\section*{Throughput ceiling of a supply-limited batch ALD reactor}

\subsection*{Statement}

A batch of $W$ equal wafers receives $n$ cycles of atomic layer deposition (ALD). Each cycle contains an overhead $t_0>0$ that does not depend on $W$. The precursor supply adds a time $a>0$ per wafer and cycle, averaged over the run. The throughput, defined as the number of wafers divided by the process time, is
\begin{equation}
P(W)=\frac{W}{n\,(t_0+aW)} .
\label{eq:P}
\end{equation}
It rises strictly with $W$ and stays below the ceiling
\begin{equation}
P_\infty=\lim_{W\to\infty}P(W)=\frac{1}{na} .
\label{eq:ceiling}
\end{equation}
Half the ceiling is reached at the load
\begin{equation}
W_{1/2}=\frac{t_0}{a} .
\label{eq:half}
\end{equation}
Let $F$ be the number of precursor molecules delivered per unit time, $A_w$ the true surface area of one wafer averaged over the cycles, and $N_s$ the number of molecules bound per unit true area and cycle. If every delivered molecule binds to a wafer, then
\begin{equation}
a=\frac{A_wN_s}{F},\qquad
P_\infty=\frac{F}{nA_wN_s},\qquad
W_{1/2}=\frac{t_0F}{A_wN_s}.
\label{eq:flow}
\end{equation}
The ceiling thus depends on the flow, the area, the uptake and the number of cycles, but not on the overhead. At fixed $a$ the half-load is proportional to the overhead.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The precursor reaction is self-limiting. A coated surface of true area $A$ binds $N_sA$ molecules in each cycle, with the same $N_s$ on every coated surface and in every cycle.
\item The reactor holds no free precursor when a supply step begins. During the step, precursor enters at the constant rate $F$, and the step ends when all wafers are saturated.
\item The process is supply-limited: transport and reaction add no time that grows with $W$ beyond the time of delivery. A delay that does not depend on $W$ is counted in $t_0$.
\item The purges, the coreactant step and the valve operations take the same total time in every cycle and at every load. This time is part of $t_0$.
\item The wafers are the sole surfaces that bind precursor, and every delivered molecule binds. Both conditions are relaxed below.
\item The process time runs from the start of the first cycle to the end of the last. Loading and unloading are added below.
\end{enumerate}

The load $W$ is a positive integer. Where a derivative, a limit or a half-load is formed, the same expressions are extended to real $W>0$. The true area includes the walls of holes and trenches. It may change as the film grows. With $A_j$ for the area of one wafer in cycle $j$, the mean area is
\begin{equation}
A_w=\frac1n\sum_{j=1}^{n}A_j .
\label{eq:mean}
\end{equation}

\subsection*{Proof}

\paragraph{Supply time.} In cycle $j$ the $W$ wafers bind $WA_jN_s$ molecules. A supply step of duration $s_j$ delivers $Fs_j$ molecules. Since every delivered molecule binds, the two numbers are equal:
\begin{equation}
Fs_j=WA_jN_s,\qquad s_j=\frac{A_jN_s}{F}\,W .
\label{eq:balance}
\end{equation}

\paragraph{Process time.} Cycle $j$ lasts $t_0+s_j$. The sum over all cycles, with the mean area \eqref{eq:mean}, is
\begin{equation}
T(W)=\sum_{j=1}^{n}(t_0+s_j)
=nt_0+\frac{WN_s}{F}\sum_{j=1}^{n}A_j
=n\left(t_0+\frac{A_wN_s}{F}\,W\right).
\label{eq:T}
\end{equation}
The factor of $W$ inside the bracket is the mean supply time per wafer and cycle. This proves the first part of \eqref{eq:flow}, and $P=W/T$ gives \eqref{eq:P}. A changing area therefore enters the throughput of a complete run through its mean over the cycles.

\paragraph{Monotonic rise.} One further wafer changes the throughput by
\begin{equation}
P(W+1)-P(W)=\frac{(W+1)(t_0+aW)-W(t_0+aW+a)}{n(t_0+aW)(t_0+aW+a)} .
\end{equation}
In the numerator the terms $Wt_0$, $aW^2$ and $aW$ cancel, and $t_0$ remains:
\begin{equation}
P(W+1)-P(W)=\frac{t_0}{n(t_0+aW)(t_0+aW+a)}>0 .
\label{eq:step}
\end{equation}
Each added wafer raises the throughput. Both brackets in the denominator grow with $W$, so each further wafer adds less than the one before.

\paragraph{Ceiling.} Division of numerator and denominator of \eqref{eq:P} by $W$ gives
\begin{equation}
P(W)=\frac{1}{n(a+t_0/W)} .
\end{equation}
The term $t_0/W$ tends to zero as $W\to\infty$, which proves \eqref{eq:ceiling}. The distance to the ceiling at finite load is
\begin{equation}
P_\infty-P(W)=\frac{(t_0+aW)-aW}{na(t_0+aW)}
=\frac{t_0}{na(t_0+aW)}>0 .
\label{eq:gap}
\end{equation}
No finite batch reaches the ceiling.

\paragraph{Half-load.} The condition $P=P_\infty/2$ reads
\begin{equation}
\frac{W}{n(t_0+aW)}=\frac{1}{2na}
\quad\Longleftrightarrow\quad
2aW=t_0+aW
\quad\Longleftrightarrow\quad
W=\frac{t_0}{a} .
\end{equation}
The equation is linear in $W$, so the solution is unique, and \eqref{eq:half} is proved. At this load the supply time $aW$ equals the overhead $t_0$. Insertion of $a=A_wN_s/F$ into \eqref{eq:ceiling} and \eqref{eq:half} gives the remaining parts of \eqref{eq:flow}. If $t_0/a$ is not an integer, the smallest batch that reaches at least half the ceiling is the next larger integer, because $P$ rises with $W$.

\subsection*{Consequences for the choice of load}

\paragraph{Fraction of the ceiling.} Let $x=W/W_{1/2}=aW/t_0$. Division of \eqref{eq:P} by \eqref{eq:ceiling} gives
\begin{equation}
\varphi=\frac{P}{P_\infty}=\frac{aW}{t_0+aW}=\frac{x}{1+x} .
\label{eq:phi}
\end{equation}
The middle expression is the supply time divided by the cycle time, both averaged over the run. The fraction of the ceiling that a reactor attains thus equals the fraction of the process time during which precursor flows. Solved for the load, \eqref{eq:phi} becomes
\begin{equation}
W=W_{1/2}\,\frac{\varphi}{1-\varphi},\qquad 0<\varphi<1 .
\label{eq:inverse}
\end{equation}
A throughput of $9/10$ of the ceiling requires nine half-loads.

\paragraph{Doubling the batch.} Equation \eqref{eq:phi} at $x$ and at $2x$ gives the gain
\begin{equation}
\frac{P(2W)}{P(W)}=\frac{2(1+x)}{1+2x} .
\label{eq:double}
\end{equation}
The gain tends to 2 for $x\to0$ and to 1 for $x\to\infty$. At the half-load it is $4/3$.

\paragraph{Two bounds.} The reciprocal of \eqref{eq:P} is a sum of two positive terms:
\begin{equation}
\frac1P=\frac{nt_0}{W}+na=\frac1{P_0}+\frac1{P_\infty},
\qquad P_0=\frac{W}{nt_0} .
\label{eq:recip}
\end{equation}
Here $P_0$ is the throughput that the same batch would have with instantaneous supply. A sum of two positive terms is larger than the larger term and at most twice as large. Hence
\begin{equation}
\tfrac12\min(P_0,P_\infty)\le P<\min(P_0,P_\infty) .
\end{equation}
Equality on the left requires $P_0=P_\infty$, which is the half-load. The smaller of the two bounds therefore fixes the throughput to within a factor of 2.

\paragraph{Shorter overhead or larger flow.} At fixed $W$, $n$, $A_w$ and $N_s$, the supply time $a$ is proportional to $1/F$. The logarithmic derivatives of \eqref{eq:P} are
\begin{equation}
\frac{\partial\ln P}{\partial\ln t_0}=-\frac{t_0}{t_0+aW}=-(1-\varphi),
\qquad
\frac{\partial\ln P}{\partial\ln F}=\frac{aW}{t_0+aW}=\varphi .
\label{eq:elastic}
\end{equation}
For $W<W_{1/2}$ one has $\varphi<1/2$, and a small relative cut of the overhead gains more than an equal relative increase of the flow. For $W>W_{1/2}$ the order is reversed.

\subsection*{Extensions}

\paragraph{Incomplete use.} Let a fraction $\eta$ of the delivered molecules bind to the wafers, with $0<\eta\le1$ and the same $\eta$ in every cycle. The balance \eqref{eq:balance} becomes $\eta Fs_j=WA_jN_s$, and therefore
\begin{equation}
a=\frac{A_wN_s}{\eta F},\qquad
P_\infty=\frac{\eta F}{nA_wN_s},\qquad
W_{1/2}=\frac{\eta t_0F}{A_wN_s} .
\label{eq:eta}
\end{equation}
The last two forms hold if $\eta$ does not depend on $W$. Losses lower the ceiling and the half-load by the same factor. A smaller half-load that results from losses is no advantage, since \eqref{eq:P} falls at every fixed $W$ when $a$ grows. If $\eta$ depends on $W$, the first form still holds at each load, and $\eta\le1$ gives
\begin{equation}
P(W)\le\frac{W}{n(t_0+A_wN_sW/F)}<\frac{F}{nA_wN_s} .
\end{equation}
The ceiling for complete use thus bounds the throughput for every dependence of the losses on the load.

\paragraph{Reactor surfaces and handling.} Let the reactor walls and the wafer carrier have a coated area $A_r$ that depends neither on $W$ nor on the cycle, and let every delivered molecule bind either there or on a wafer. They add $A_rN_s/F$ to each supply step. Let handling add a time $t_b$ per batch and a time $t_w$ per wafer. The time per batch is then
\begin{equation}
T=n\left(t_0+\frac{A_rN_s}{F}+aW\right)+t_b+t_wW=n\,(t_0'+a'W),
\end{equation}
with the effective parameters
\begin{equation}
t_0'=t_0+\frac{A_rN_s}{F}+\frac{t_b}{n},\qquad
a'=a+\frac{t_w}{n} .
\label{eq:eff}
\end{equation}
Equations \eqref{eq:P}, \eqref{eq:ceiling} and \eqref{eq:half} hold with $t_0'$ and $a'$ in place of $t_0$ and $a$. Reactor surfaces and handling per batch leave the ceiling unchanged and raise the half-load. Handling per wafer lowers the ceiling to $1/(na+t_w)$.

\paragraph{Two supply-limited reactants.} Let the coreactant also be supply-limited, with uptake $N_2$ per unit area and flow $F_2$, and let it be used completely. Its supply time is then proportional to $W$ and is removed from $t_0$. The steps follow one another, so their times add:
\begin{equation}
a=A_w\left(\frac{N_s}{F}+\frac{N_2}{F_2}\right).
\end{equation}
The ceiling and the half-load follow from \eqref{eq:ceiling} and \eqref{eq:half} with this $a$ and the reduced $t_0$.

\paragraph{Parameters from two runs.} Two runs with equal $n$, $t_0$ and $a$ and with different loads $W_1$ and $W_2$ take the times $T_i=n(t_0+aW_i)$. Subtraction eliminates $t_0$, and elimination of $a$ gives the overhead:
\begin{equation}
a=\frac{T_2-T_1}{n(W_2-W_1)},\qquad
t_0=\frac{W_2T_1-W_1T_2}{n(W_2-W_1)} .
\label{eq:two}
\end{equation}
The half-load is the ratio $t_0/a=(W_2T_1-W_1T_2)/(T_2-T_1)$ and needs no knowledge of $n$.

\subsection*{True area of a wafer with holes}

A wafer of diameter $D$ has the planar area $A_0=\pi D^2/4$ on each face. Its front carries a square array of cylindrical holes with pitch $p$, initial diameter $d<p$ and depth $L$. The array covers the whole front face. The back is flat and also coated, and the rim is left out of the count.

A cell of area $p^2$ loses the hole opening from its top surface and gains an equal area at the hole bottom. These two contributions cancel. The side wall adds $\pi d_jL$, where $d_j$ is the hole diameter at the start of cycle $j$. Front and back together have the area
\begin{equation}
A_j=A_0\left(2+\frac{\pi Ld_j}{p^2}\right).
\label{eq:Aj}
\end{equation}

The film grows by a thickness $g$ per cycle on every surface. The model keeps the coated hole a sharp-edged cylinder. Its diameter shrinks by $2g$ per cycle. Its depth stays at $L$, because the top surface and the bottom rise by the same amount. Hence $d_j=d-2(j-1)g$, and the hole stays open through the run if $2ng<d$. With $\sum_{j=1}^{n}(j-1)=n(n-1)/2$, the mean diameter is
\begin{equation}
\frac1n\sum_{j=1}^{n}d_j=d-(n-1)g ,
\end{equation}
and the mean area of one wafer becomes
\begin{equation}
A_w=A_0\left[2+\frac{\pi L\,\bigl(d-(n-1)g\bigr)}{p^2}\right].
\label{eq:Aw}
\end{equation}
For a wafer without holes the second term is absent, and $A_w=2A_0$.

\subsection*{Numerical illustration: patterned wafers coated with Al$_2$O$_3$}

A model reactor coats 100 wafers of 30 cm diameter with Al$_2$O$_3$ in 100 cycles. The holes have a diameter of 100 nm, a depth of 5000 nm and a pitch of 200 nm. The overhead is 30 s per cycle. The aluminium precursor flow is 5 × 10¹⁹ molecules per second and is used completely. The assumed uptake $N_s$ is 4 × 10¹⁴ molecules per cm$^2$ of true area and cycle, and the assumed growth per cycle $g$ is 0.1 nm. The results are those of this model.

Each face has a planar area of 707 cm$^2$. Equation \eqref{eq:Aw} gives a mean true area of 2.64 × 10⁴ cm$^2$ per wafer, which is 18.7 times the area of a wafer without holes. One wafer binds 1.06 × 10¹⁹ molecules per cycle on average, and \eqref{eq:flow} gives a supply time $a$ of 0.211 s per wafer and cycle.

The table compares the patterned wafers with wafers without holes at the same flow, overhead, uptake and number of cycles. Throughputs are in wafers per hour.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & With holes & Without holes\\
\hline
Supply time $a$ (s) & 0.211 & 0.0113\\
Half-load $W_{1/2}$ & 142 & 2650\\
Ceiling $P_\infty$ & 170 & 3180\\
Throughput $P$ of the batch & 70.4 & 116\\
Fraction $P/P_\infty$ & 0.413 & 0.0363\\
\hline
\end{tabular}
\end{center}

The patterned batch lies below its half-load. The smallest batch that reaches half the ceiling has 142 wafers. By \eqref{eq:elastic}, a small relative cut of the overhead therefore gains more at the present load than an equal relative increase of the flow. Doubling the batch to 200 patterned wafers raises the throughput to 99.6 wafers per hour, a gain by a factor of 1.42. Nine tenths of the ceiling would require 1278 wafers.

The load $W$ is varied in the plot, which shows the throughput $P$ of the patterned wafers with its two bounds $P_0$ and $P_\infty$, for 100 cycles, an overhead $t_0$ of 30 s and a supply time $a$ of 0.211 s. At small loads $P$ follows $P_0$, and at large loads it levels off towards the ceiling. The two bounds cross at the half-load of 142 wafers, where $P$ is half of either bound.

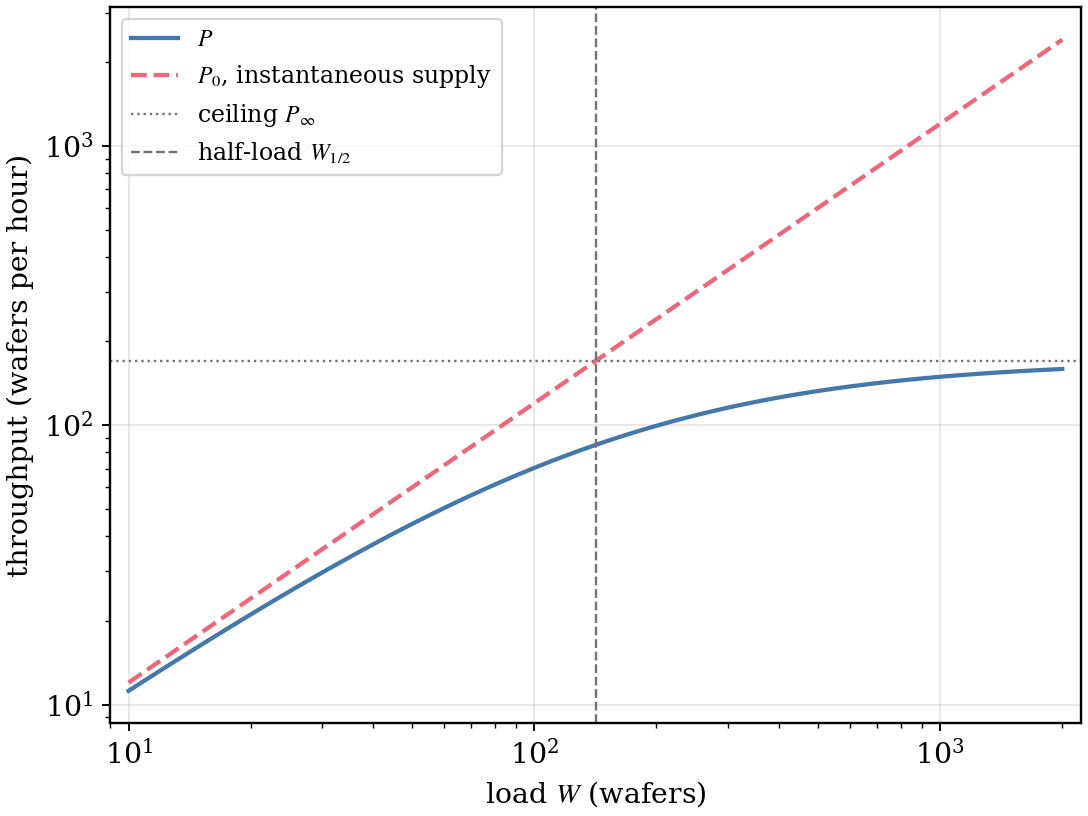

